Dear colleague,

Your phosphosilicate glass film is polished on a warm pad, and each passing asperity loads it in tension and compression. How does water entry respond if you change the stress amplitude, the frequency, the temperature or the mean stress, one at a time?

**Model**

Take tensile stress as positive and let the film feel the spatially uniform stress s = s₀ sin ωt. The water diffusivity follows it instantly:

D(t) = D₀ exp(s v/kT), v > 0.

Write a = s₀v/kT and expand the exponential. Odd powers of the sine average to zero over a cycle, and sin²ⁿ averages to (2n)!/(4ⁿ n!²). Hence

⟨D⟩ = D₀ Σ (a/2)²ⁿ/(n!)² = D₀ I₀(a), n = 0, 1, 2, …

where I₀ is the modified Bessel function. Every term is positive, so ⟨D⟩ > D₀ although the mean stress is zero.

For uptake, let the film be initially dry and effectively semi-infinite, with a fixed surface concentration c₀ and no reaction between water and glass. Since D depends on time alone, τ = ∫D dt turns the diffusion equation into ∂c/∂τ = ∂²c/∂x². The uptake per area is M = 2c₀√(τ/π), and after whole cycles τ = ⟨D⟩t. At equal polishing time, M therefore scales as √⟨D⟩.

The base case is 330 K, with assumed values s₀ = 100 MPa and v = 0.05 nm³. Then a = 1.10 and ⟨D⟩/D₀ = 1.32.

**Predictions by reasoning**

1. Double s₀: entry speeds up. The nth term of the series grows by 4ⁿ, so the excess I₀ − 1 grows more than fourfold.

2. Double ω: no change after whole cycles. τ depends on the time spent at each stress, not on the order of the stresses.

3. Warm the pad to 350 K: two effects compete. The enhancement I₀(a) falls because a falls, but D₀ = A exp(−E/kT) rises. Take A, E and v independent of temperature. The instantaneous barrier is E − sv, which stays positive if E > s₀v. D then rises at every phase of the cycle, and so does its average.

4. Add a steady compression equal to s₀: the stress is never tensile, so D never exceeds D₀. Entry becomes slower than in the unstressed film.

**Predictions by calculation**

1. I₀(2a) = 2.62. ⟨D⟩ grows by a factor of 1.98 and the uptake by 1.41.

2. The factor is 1 for both ⟨D⟩ and uptake.

3. With an assumed E = 0.8 eV, the condition E > s₀v holds. The enhancement I₀ drops by 2.90 %, yet ⟨D⟩ grows by a factor of 4.85 and the uptake by 2.20.

4. A steady compression p multiplies ⟨D⟩ by exp(−pv/kT). For p = s₀, ⟨D⟩/D₀ = exp(−a) I₀(a) = 0.442, and the uptake is 0.665 times that of the unstressed film. The gain from cycling is just cancelled at p = (kT/v) ln I₀(a) = 25.6 MPa. Below this compression the loaded film takes up more water than the unstressed one; above it, less.

The uptake relative to that of the unstressed film, at equal polishing time, is plotted against the steady compression p for s₀ = 100 MPa and for twice that amplitude, with the temperature fixed at 330 K and v at 0.05 nm³. Both curves fall as p grows, and the one for the doubled amplitude stays higher throughout. It reaches the level of the unstressed film only at p = 87.7 MPa, compared with 25.6 MPa in the base case.

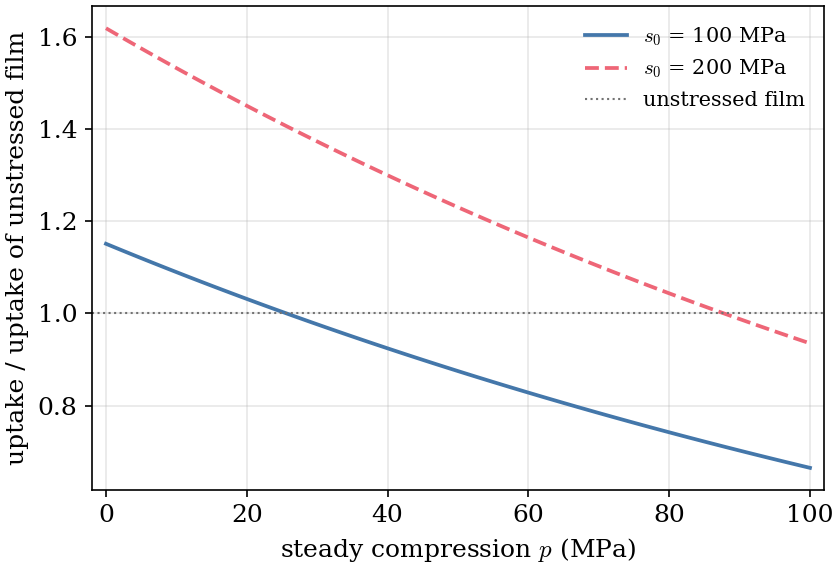

With best regards,
your theorist